**Lecturer:** Take a suspended MoS$_2$ monolayer, modelled as a sheet with one bright exciton in valley $K$ and one in $K'$. Both carry the in-plane momentum $\mathbf Q=Q(\cos\theta,\sin\theta)$, with $Q=$ 0.02 nm$^{-1}$. Electron-hole exchange splits them. What happens to the splitting if you (a) double $Q$, (b) turn $\mathbf Q$ by a quarter turn, (c) lay the sheet on a dielectric, or (d) double its screening length? Change one thing at a time, and give me the sign before any number.

**Student:** I can't give a sign without a formula.

**Lecturer:** Then we derive one. Before exchange, both excitons have the same energy $E_0(Q)$. Their interband dipoles are

$$\mathbf d_K=\frac{p}{\sqrt2}(1,i),\qquad \mathbf d_{K'}=\frac{p}{\sqrt2}(1,-i),$$

so $p$ is the length of the whole complex vector. Let $\psi$ be the normalised envelope of the relative motion, and $F=|\psi(0)|^2$, an inverse area. On a sheet of area $A$, exciton $\tau$ has the transition polarisation $\mathbf P_\tau=\mathbf d_\tau\,\psi(0)\,e^{i\mathbf Q\cdot\mathbf r}/\sqrt A$. What charge goes with it?

**Student:** $\rho_\tau=-\nabla\cdot\mathbf P_\tau$, which is proportional to $\mathbf Q\cdot\mathbf d_\tau$. And the charges interact through the Coulomb potential. But isn't there a factor $\tfrac12$ in the Coulomb energy?

**Lecturer:** There is, in $\tfrac12\iint\hat\rho V\hat\rho$. Either density factor can remove exciton $\tau'$ while the other creates $\tau$. These two equal terms cancel the $\tfrac12$, so

$$J_{\tau\tau'}=F\,V_Q\,(\mathbf Q\cdot\mathbf d_\tau)^*(\mathbf Q\cdot\mathbf d_{\tau'}).$$

**Student:** With $V_Q=1/(2\varepsilon_0Q)$?

**Lecturer:** For a bare sheet in vacuum. Now put half-spaces of relative permittivity $\varepsilon_1$ and $\varepsilon_2$ on its two sides, and let the sheet's other transitions respond with polarisation $-2\varepsilon_0r_0\nabla\varphi$. This defines the screening length $r_0$. The potential decays as $e^{-Q|z|}$, so a sheet charge $\sigma_Q$ obeys

$$\varepsilon_0(\varepsilon_1+\varepsilon_2)Q\varphi_Q=\sigma_Q-2\varepsilon_0r_0Q^2\varphi_Q .$$

With $\kappa=(\varepsilon_1+\varepsilon_2)/2$ this gives

$$V_Q=\frac{\varphi_Q}{\sigma_Q}=\frac{1}{2\varepsilon_0Q(\kappa+r_0Q)}.$$

**Student:** And $\mathbf Q\cdot\mathbf d_K=pQe^{i\theta}/\sqrt2$, with the opposite phase for $K'$. So in the basis $(K,K')$

$$H=E_0(Q)+\frac{\Delta}{2}\begin{pmatrix}1&e^{-2i\theta}\\e^{2i\theta}&1\end{pmatrix},\qquad \Delta=\frac{p^2FQ}{2\varepsilon_0(\kappa+r_0Q)}.$$

**Lecturer:** The matrix without its prefactor has eigenvalues 0 and 2. One branch stays at $E_0$, and the other rises by $\Delta$. The upper state, $(e^{-i\theta},e^{i\theta})/\sqrt2$, has its dipole along $\mathbf Q$. The lower one, $(e^{-i\theta},-e^{i\theta})/\sqrt2$, has its dipole across $\mathbf Q$. It carries no charge wave, so this interaction doesn't shift it.

**Student:** What have we assumed?

**Lecturer:** An instantaneous Coulomb interaction, so no retardation; the lowest order in $Q$ for the transition charge; a dipole that is constant over the envelope; and no short-range exchange. All our numbers belong to that model. Assume $p=e\ell$ with $\ell=$ 0.3 nm, $F=$ 0.5 nm$^{-2}$ and $r_0=$ 4 nm. Suspended means $\kappa=1$. Then $r_0Q=$ 0.080 and $\Delta=$ 7.54 meV.

### (a) Double the momentum

**Student:** Each transition charge doubles, so the energy goes up fourfold.

**Lecturer:** You've doubled the charges and kept the old potential.

**Student:** Right, the bare potential falls as $1/Q$. So the splitting doubles: $Q^2/Q=Q$.

**Lecturer:** And the sheet's own screening?

**Student:** $r_0Q$ grows as well. The splitting rises, but by less than a factor of 2. The factor is

$$\frac{\Delta(2Q)}{\Delta(Q)}=2\,\frac{\kappa+r_0Q}{\kappa+2r_0Q},$$

which is 1.86. The new splitting is 14.0 meV. So why call it linear?

**Lecturer:** Because $\Delta/Q$ tends to the constant $p^2F/(2\varepsilon_0\kappa)$ as $Q\to0$. At finite $Q$ the denominator bends the line downwards.

The splitting $\Delta$ is plotted here against $Q$ for the suspended sheet, together with its small-$Q$ line; $\kappa=1$, $r_0=$ 4 nm, $\ell=$ 0.3 nm and $F=$ 0.5 nm$^{-2}$ are held fixed. The two start out together and separate as $Q$ grows: at the doubled momentum the line would give 16.3 meV, and the full formula gives 14.0 meV.

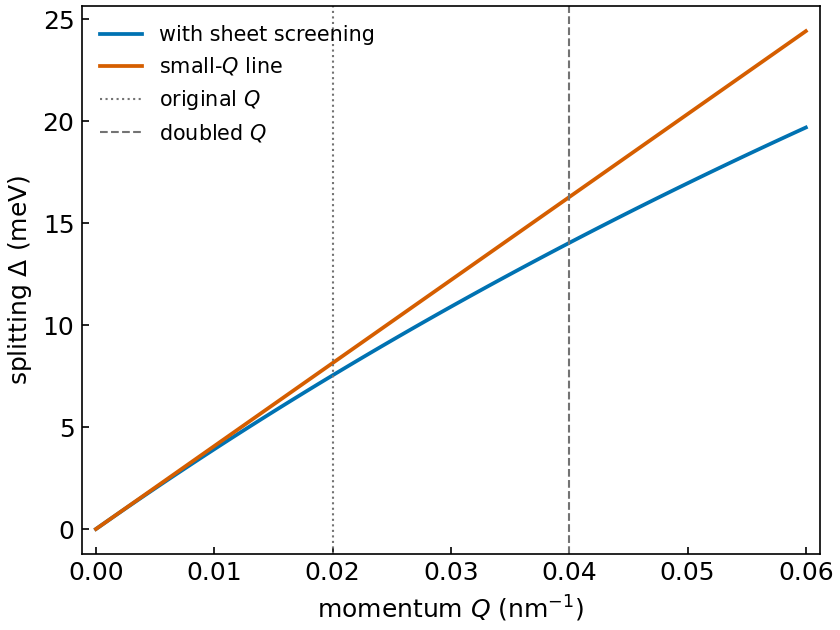

### (b) Turn the momentum

**Student:** This one must be dramatic. The phase is $2\theta$, so a quarter turn changes it by $\pi$. The coupling changes sign, and the branches swap. The splitting becomes $-\Delta$.

**Lecturer:** Half of that is right. The coupling does change sign. What do the eigenvalues depend on?

**Student:** The diagonal and the *magnitude* of the coupling. Neither changes, so the energies stay at $E_0$ and $E_0+\Delta$. But something swapped!

**Lecturer:** The polarisations, as seen from the laboratory. With $\mathbf Q$ along $x$, the upper exciton is polarised along $x$. With $\mathbf Q$ along $y$, it is polarised along $y$. Relative to $\mathbf Q$ it is longitudinal both times. The change in splitting is zero.

### (c) Add a dielectric below

**Lecturer:** Fill the lower half-space with a model dielectric of assumed relative permittivity 4. Keep $p$, $F$ and $r_0$ fixed.

**Student:** The surroundings screen the charge wave, so the splitting falls. $\kappa$ goes from 1 to 2.5, so I divide by 2.5.

**Lecturer:** Does the whole denominator grow by that factor?

**Student:** No, $r_0Q$ stays put. The reduction is a little weaker:

$$\frac{\Delta_{\rm new}}{\Delta}=\frac{1+r_0Q}{\kappa_{\rm new}+r_0Q},$$

or 0.419, where my division gave 0.400. That leaves 3.16 meV. But wouldn't the dielectric also change the envelope?

**Lecturer:** That would be a second change, through $F$. Since $\Delta\propto F$, you would multiply your answer by $F_{\rm new}/F$. A smaller $F$ would lower the splitting further.

### (d) Double the screening length

**Student:** Back in vacuum. Twice the screening length, half the splitting?

**Lecturer:** Compare the two terms in the denominator first.

**Student:** 1 against 0.080. I'm doubling the small one. The splitting falls, but by far less than half. The factor is $(1+r_0Q)/(1+2r_0Q)=$ 0.931, a loss of 6.9 percent, down to 7.02 meV.

**Lecturer:** Collect the answers.

| Change | Direction | New splitting (meV) | New/old |
|---|---|---|---|
| (a) $Q$ doubled | up | 14.0 | 1.86 |
| (b) $\mathbf Q$ turned by $\pi/2$ | none | 7.54 | 1 |
| (c) dielectric below | down | 3.16 | 0.419 |
| (d) $r_0$ doubled | down | 7.02 | 0.931 |

**Student:** Is there a way to see all the sizes at once?

**Lecturer:** Use logarithmic slopes, which give the relative change of $\Delta$ per small relative change of a parameter:

$$\frac{\partial\ln\Delta}{\partial\ln Q}=\frac{\kappa}{\kappa+r_0Q},\qquad
\frac{\partial\ln\Delta}{\partial\ln\kappa}=-\frac{\kappa}{\kappa+r_0Q},\qquad
\frac{\partial\ln\Delta}{\partial\ln r_0}=-\frac{r_0Q}{\kappa+r_0Q}.$$

For the suspended sheet they are 0.926, −0.926 and −0.0741.

**Student:** The first two cancel. So if I double $Q$ *and* double $\kappa$, nothing happens? That can't hold for such large changes.

**Lecturer:** Put it into the formula.

**Student:** $2Q/(2\kappa+2r_0Q)=Q/(\kappa+r_0Q)$. It does hold. The numerator doubles, and so does the whole denominator $\kappa+r_0Q$.